\section*{Quantum parametric resonance}

\subsection*{1. Premises}

An oscillator of mass $m$, with $[x,p]=i\hbar$, has its spring constant modulated from $t=0$ on:
\begin{equation}\label{eq:H}
H(t)=\frac{p^2}{2m}+\frac12 m\omega_0^2\,(1+h\cos\gamma t)\,x^2,
\qquad \gamma=2\omega_0+\epsilon .
\end{equation}
Here $h>0$ is the dimensionless modulation depth and $\epsilon$ is the detuning of the pump from twice the natural frequency. The premises are:
\begin{itemize}
\item[(P1)] The pump is a prescribed classical function of time. There is no damping and no anharmonic force.
\item[(P2)] The modulation is weak: we take $h\to0$ with $\epsilon/(h\omega_0)$ and $h\omega_0t$ held fixed. The symbol $O(h)$ refers to this limit.
\item[(P3)] Unless another state is named, the oscillator starts in the ground state $|0\rangle$ of the unmodulated Hamiltonian, called the vacuum.
\end{itemize}

\subsection*{2. Ladder operators and rotating frame}

Define the ladder operators of the unmodulated oscillator by
\begin{equation}
x=x_0(a+a^\dagger),\qquad p=-im\omega_0x_0(a-a^\dagger),\qquad
x_0=\sqrt{\frac{\hbar}{2m\omega_0}},
\end{equation}
so that $[a,a^\dagger]=1$. Quanta are counted by $\hat n=a^\dagger a$. The modulation term of \eqref{eq:H} carries the coefficient $\frac12m\omega_0^2hx_0^2=\hbar h\omega_0/4$. Introduce
\begin{equation}\label{eq:gd}
g=\frac{h\omega_0}{4},\qquad \delta=\frac{\epsilon}{2}.
\end{equation}
The constant $\hbar\omega_0/2$ contributes an overall phase and is dropped. Then
\begin{equation}
H=\hbar\omega_0\hat n+\hbar g\cos\gamma t\,(a+a^\dagger)^2 .
\end{equation}

Pass to a frame rotating at half the pump frequency: $|\psi\rangle=R|\phi\rangle$ with $R=e^{-i\gamma t\hat n/2}$. Substitution in the Schr\"odinger equation shows that $|\phi\rangle$ evolves with $H_R=R^\dagger HR-\hbar\gamma\hat n/2$. From $[\hat n,a]=-a$ follows $R^\dagger aR=ae^{-i\gamma t/2}$. With $\omega_0-\gamma/2=-\delta$,
\begin{equation}
H_R=-\hbar\delta\,\hat n+\hbar g\cos\gamma t\,
\bigl(a^2e^{-i\gamma t}+a^{\dagger2}e^{i\gamma t}+2\hat n+1\bigr).
\end{equation}
Use $2\cos\gamma t\,e^{\pm i\gamma t}=1+e^{\pm2i\gamma t}$ to split $H_R=\bar H+V(t)$ into a constant part and a part of zero mean over a pump period:
\begin{align}
\bar H&=-\hbar\delta\,\hat n+\frac{\hbar g}{2}\bigl(a^2+a^{\dagger2}\bigr),\label{eq:Hbar}\\
V(t)&=\hbar g\Bigl[(2\hat n+1)\cos\gamma t
+\tfrac12\bigl(a^2e^{-2i\gamma t}+a^{\dagger2}e^{2i\gamma t}\bigr)\Bigr].
\end{align}
The terms $a^{\dagger2}$ and $a^2$ in $\bar H$ create and destroy quanta in pairs.

\subsection*{3. Averaging over the pump period}

Let $U(t)$ be the propagator of $H_R$ and $b(t)=U^\dagger aU$, so that $b(0)=a$. The Heisenberg equation, with $[a^{\dagger2},a]=-2a^\dagger$, gives
\begin{equation}
\dot b=i\delta\,b-2ig\cos\gamma t\;b-ig\bigl(1+e^{2i\gamma t}\bigr)b^\dagger .
\end{equation}
This equation and its adjoint form a closed linear system for the column $B=(b,b^\dagger)^T$:
\begin{equation}\label{eq:lin}
\dot B=\bigl[M_0+M_1(t)\bigr]B,
\end{equation}
\begin{equation}
M_0=\begin{pmatrix}i\delta&-ig\\ ig&-i\delta\end{pmatrix},\qquad
M_1=-ig\begin{pmatrix}2\cos\gamma t&e^{2i\gamma t}\\ -e^{-2i\gamma t}&-2\cos\gamma t\end{pmatrix}.
\end{equation}
The matrix $M_0$ comes from $\bar H$ and $M_1$ from $V$. Both have numbers as entries, so ordinary matrix estimates apply.

Since $M_1$ has zero mean, $K(t)=\int_0^tM_1(t')\,dt'$ is periodic, with entries of order $g/\gamma=O(h)$. Hence $1+K$ is invertible for small $h$. Put $B=(1+K)C$ in \eqref{eq:lin}. The term $\dot KC=M_1C$ cancels on the two sides, leaving
\begin{equation}
\dot C=(1+K)^{-1}\bigl(M_0+M_0K+M_1K\bigr)C=\bigl[M_0+O(hg)\bigr]C .
\end{equation}
The last step uses $\delta=O(g)$, from (P2). By Gr\"onwall's inequality, a change of order $hg$ in the generator changes the propagator by $O(h)$ over a time with $gt$ fixed. The factor $1+K$ adds another $O(h)$, and $K(0)=0$. Therefore
\begin{equation}\label{eq:avg}
B(t)=\bigl[e^{M_0t}+O(h)\bigr]B(0).
\end{equation}
To leading order we may thus replace $H_R$ by $\bar H$ and set $U=e^{-i\bar Ht/\hbar}$. All results below hold to this order.

\subsection*{4. Growth rate and resonance band}

Direct multiplication gives $M_0^2=(g^2-\delta^2)\,\mathbf 1$. As $M_0$ is traceless, its eigenvalues are $\pm s$, where by \eqref{eq:gd}
\begin{equation}\label{eq:s}
\boxed{\,s=\sqrt{g^2-\delta^2}
=\frac12\sqrt{\Bigl(\frac{h\omega_0}{2}\Bigr)^2-\epsilon^2}\,}
\end{equation}
Summing the even and odd terms of the exponential series separately gives $e^{M_0t}=\mathbf 1\cosh st+(M_0/s)\sinh st$. Its first row is the Bogoliubov transformation
\begin{equation}\label{eq:uv}
b(t)=u\,a+v\,a^\dagger,\qquad
u=\cosh st+\frac{i\delta}{s}\sinh st,\qquad
v=-\frac{ig}{s}\sinh st .
\end{equation}
From $g^2-\delta^2=s^2$ follows $|u|^2-|v|^2=1$, so $[b,b^\dagger]=1$ is preserved.

For any initial state with $\langle a\rangle=\beta$, equation \eqref{eq:uv} gives
\begin{equation}
\langle b\rangle=\beta_+e^{st}+\beta_-e^{-st},\qquad
\beta_\pm=\frac12\Bigl[\beta\pm\frac is\bigl(\delta\beta-g\beta^*\bigr)\Bigr].
\end{equation}
The mean displacement in the laboratory frame is $\langle x\rangle=2x_0\,\mathrm{Re}\bigl(\langle b\rangle e^{-i\gamma t/2}\bigr)$. If $\beta_+\neq0$ and $s$ is real and positive, the term in $\beta_+$ oscillates at half the pump frequency with an amplitude that grows at the rate $s$. By \eqref{eq:s}, $s$ is real and positive in the band
\begin{equation}\label{eq:band}
|\epsilon|<\frac{h\omega_0}{2}.
\end{equation}
The rate is largest at $\epsilon=0$, where $s=g$. There $\beta_\pm=(\beta\mp i\beta^*)/2$: an amplitude of phase $-\pi/4$ is amplified, and one of phase $+\pi/4$ decays.

\subsection*{5. Quanta created from the vacuum}

In the vacuum $\beta=0$, so $\langle x\rangle$ stays zero. The mean number of quanta does not: $b|0\rangle=v|1\rangle$, and so
\begin{equation}\label{eq:n}
\bar n(t)=\langle0|b^\dagger b|0\rangle=|v|^2=\frac{g^2}{s^2}\sinh^2st .
\end{equation}
Three cases follow.
\begin{itemize}
\item Inside the band, $\bar n\simeq(g/2s)^2e^{2st}$ for $st\gg1$. The number grows at twice the amplitude rate.
\item At the band edge, the limit $s\to0$ gives $\bar n=g^2t^2$.
\item Outside the band, $s=i\Omega$ with $\Omega=\sqrt{\delta^2-g^2}$. Then $\bar n=(g/\Omega)^2\sin^2\Omega t$, which is bounded by $g^2/\Omega^2$.
\end{itemize}

\subsection*{6. The state is a squeezed vacuum}

Define the squeeze parameter $r\ge0$ by $|v|=\sinh r$, so that $|u|=\cosh r$. Define the quadratures $X_\theta=be^{-i\theta}+b^\dagger e^{i\theta}$, which have unit variance at $t=0$ and obey $[X_\theta,X_{\theta+\pi/2}]=2i$. By \eqref{eq:uv}, $X_\theta$ equals $(ue^{-i\theta}+v^*e^{i\theta})a$ plus its adjoint. Its mean vanishes and its variance is
\begin{equation}\label{eq:var}
\langle X_\theta^2\rangle=\bigl|ue^{-i\theta}+v^*e^{i\theta}\bigr|^2
=\cosh2r+2\,\mathrm{Re}\bigl(uv\,e^{-2i\theta}\bigr).
\end{equation}
Since $2|uv|=\sinh2r$, the extremes over $\theta$ are $e^{-2r}$ and $e^{2r}$, at angles $\pi/2$ apart. Their product is 1, the lower bound set by the uncertainty relation. One quadrature is squeezed below its vacuum width, and the conjugate one is stretched by the same factor.

On resonance, $\delta=0$, the propagator of \eqref{eq:Hbar} is itself a squeeze operator. With the convention $S(\zeta)=\exp\bigl[\frac12(\zeta^*a^2-\zeta a^{\dagger2})\bigr]$,
\begin{equation}
U=\exp\Bigl[-\frac{igt}{2}\bigl(a^2+a^{\dagger2}\bigr)\Bigr]=S(igt).
\end{equation}
Here $u=\cosh gt$ and $v=-i\sinh gt$, and therefore
\begin{equation}\label{eq:res}
\boxed{\,r=\frac{h\omega_0t}{4},\qquad
\bar n=\sinh^2\frac{h\omega_0t}{4}\,}
\end{equation}
The laboratory displacement is $x=x_0X_\theta$ with $\theta=\gamma t/2$, which on resonance is $\omega_0t$. Inserting $uv=-\frac i2\sinh2r$ in \eqref{eq:var},
\begin{equation}\label{eq:x2}
\langle x^2\rangle=x_0^2\bigl(\cosh2r-\sinh2r\,\sin2\omega_0t\bigr).
\end{equation}
The variance oscillates at the pump frequency between the envelopes $x_0^2e^{-2r}$ and $x_0^2e^{2r}$.

The phase of this oscillation accounts for the energy gain. The pump delivers the power $\langle\partial H/\partial t\rangle=-\frac12m\omega_0^2h\gamma\sin\gamma t\,\langle x^2\rangle$. Insert \eqref{eq:x2} and average over one pump period, during which $r$ changes by $O(h)$. The result is $\hbar\omega_0g\sinh2r$, which equals $\hbar\omega_0\,d\bar n/dt$ by \eqref{eq:res}.

\subsection*{7. Number distribution}

Return to arbitrary detuning. The state $|\phi\rangle=U|0\rangle$ is annihilated by $UaU^\dagger=b(-t)$. From \eqref{eq:uv}, $u(-t)=u^*$ and $v(-t)=-v$, so
\begin{equation}
\bigl(u^*a-v\,a^\dagger\bigr)|\phi\rangle=0 .
\end{equation}
Expand $|\phi\rangle=\sum_nc_n|n\rangle$ and project on $\langle n|$:
\begin{equation}
u^*\sqrt{n+1}\;c_{n+1}=v\sqrt n\;c_{n-1}.
\end{equation}
The case $n=0$ gives $c_1=0$, and then all odd amplitudes vanish. For the even ones, iteration gives
\begin{equation}
c_{2k}=c_0\Bigl(\frac{v}{u^*}\Bigr)^k\frac{\sqrt{(2k)!}}{2^k\,k!}.
\end{equation}
Now $|v/u^*|=\tanh r$. The binomial series $\sum_k\binom{2k}{k}(y/4)^k=(1-y)^{-1/2}$, valid for $|y|<1$, fixes the normalisation $|c_0|^2=1/\cosh r$ when taken at $y=\tanh^2r$. The rotation $R$ is diagonal in $n$, so the probabilities are the same in both frames:
\begin{equation}\label{eq:P}
P_{2k}=\binom{2k}{k}\frac{\tanh^{2k}r}{4^k\cosh r},\qquad P_{2k+1}=0 .
\end{equation}
The same series sums the generating function:
\begin{equation}
G(z)=\sum_nP_nz^n=\bigl(\cosh^2r-z^2\sinh^2r\bigr)^{-1/2}.
\end{equation}
Its first derivative, $G'(1)=\sinh^2r$, reproduces \eqref{eq:n}. The second is $G''(1)=\langle\hat n(\hat n-1)\rangle=\bar n+3\bar n^2$, whence
\begin{equation}\label{eq:dn}
(\Delta n)^2=2\bar n(\bar n+1).
\end{equation}
If the pump is switched off at time $t$, the Hamiltonian commutes with $\hat n$ from then on, and the probabilities \eqref{eq:P} keep their values.

\subsection*{8. Illustration: a pumped infrared phonon}

Model an infrared-active phonon of SiC as one oscillator obeying (P1)--(P3), with $x$ its normal coordinate. Assume a phonon quantum $\hbar\omega_0=100$~meV, and assume that the pump modulates the spring constant with depth $h=0.02$. The results belong to this model. The mass enters through $x_0$ and drops out of $s$, $r$ and $\bar n$.

The mode frequency is $\omega_0/2\pi=24.2$~THz, so the resonant pump has $\gamma/2\pi=48.4$~THz. Its quantum, 0.20~eV, lies below the band gap of 4H-SiC, 3.26~eV (compiled value, Deguchi 2016), so a single pump photon cannot lift an electron across the gap.

By \eqref{eq:s}, the growth rate on resonance is $g=0.760$~ps$^{-1}$, an $e$-folding time of 1.32~ps. By \eqref{eq:band}, exponential growth requires a pump frequency within 0.242~THz of resonance. After pumping for $t=2$~ps, equation \eqref{eq:n} and $\sinh^2r=\bar n$ give:

\begin{center}
\begin{tabular}{llccc}
\hline
$\epsilon/(h\omega_0)$ & position & $s$ (ps$^{-1}$) & $r$ & $\bar n$\\
\hline
$0$ & resonance & 0.760 & 1.52 & 4.73\\
$1/4$ & inside the band & 0.658 & 1.44 & 3.99\\
$1/2$ & band edge & $0$ & 1.21 & 2.31\\
$1$ & outside the band & 1.32\,$i$ & 0.278 & 0.0795\\
\hline
\end{tabular}
\end{center}

On resonance, \eqref{eq:P} gives $P_0=0.418$, $P_2=0.172$ and $P_4=0.107$, and \eqref{eq:dn} gives a spread $\Delta n=7.36$ about the mean of 4.73 phonons. The mean displacement is zero, while the envelopes of its variance \eqref{eq:x2} have reached 0.0479 and 20.9 times the zero-point value $x_0^2$.

The mean number of phonons $\bar n$ of \eqref{eq:n} is plotted on a logarithmic scale against the pumping time for the four detunings of the table, with $\hbar\omega_0=100$~meV and $h=0.02$. All four curves start as $g^2t^2$, but only the one at the band edge keeps this law; inside the band they approach straight lines of slope set by the rate $2s$. Outside the band, $\bar n$ never exceeds $g^2/\Omega^2=0.333$ and returns to zero every $\pi/\Omega=2.39$~ps.

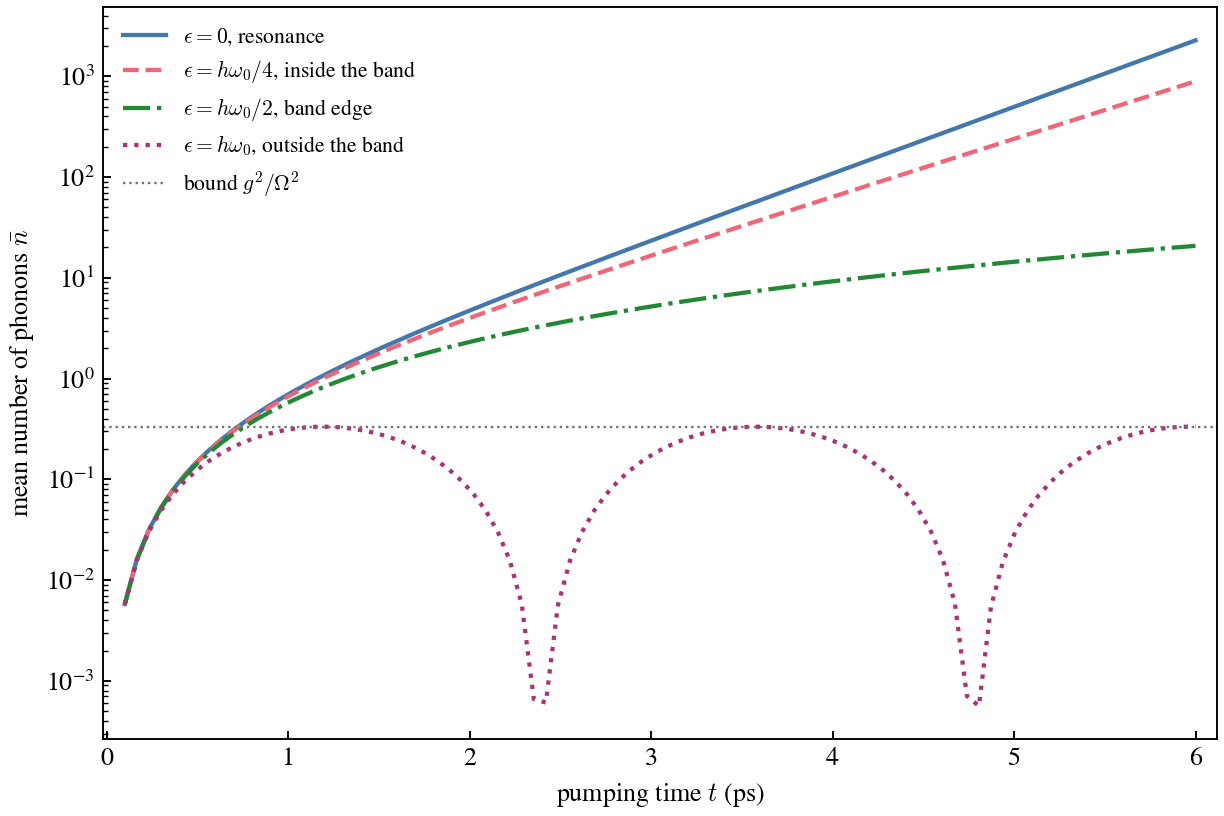

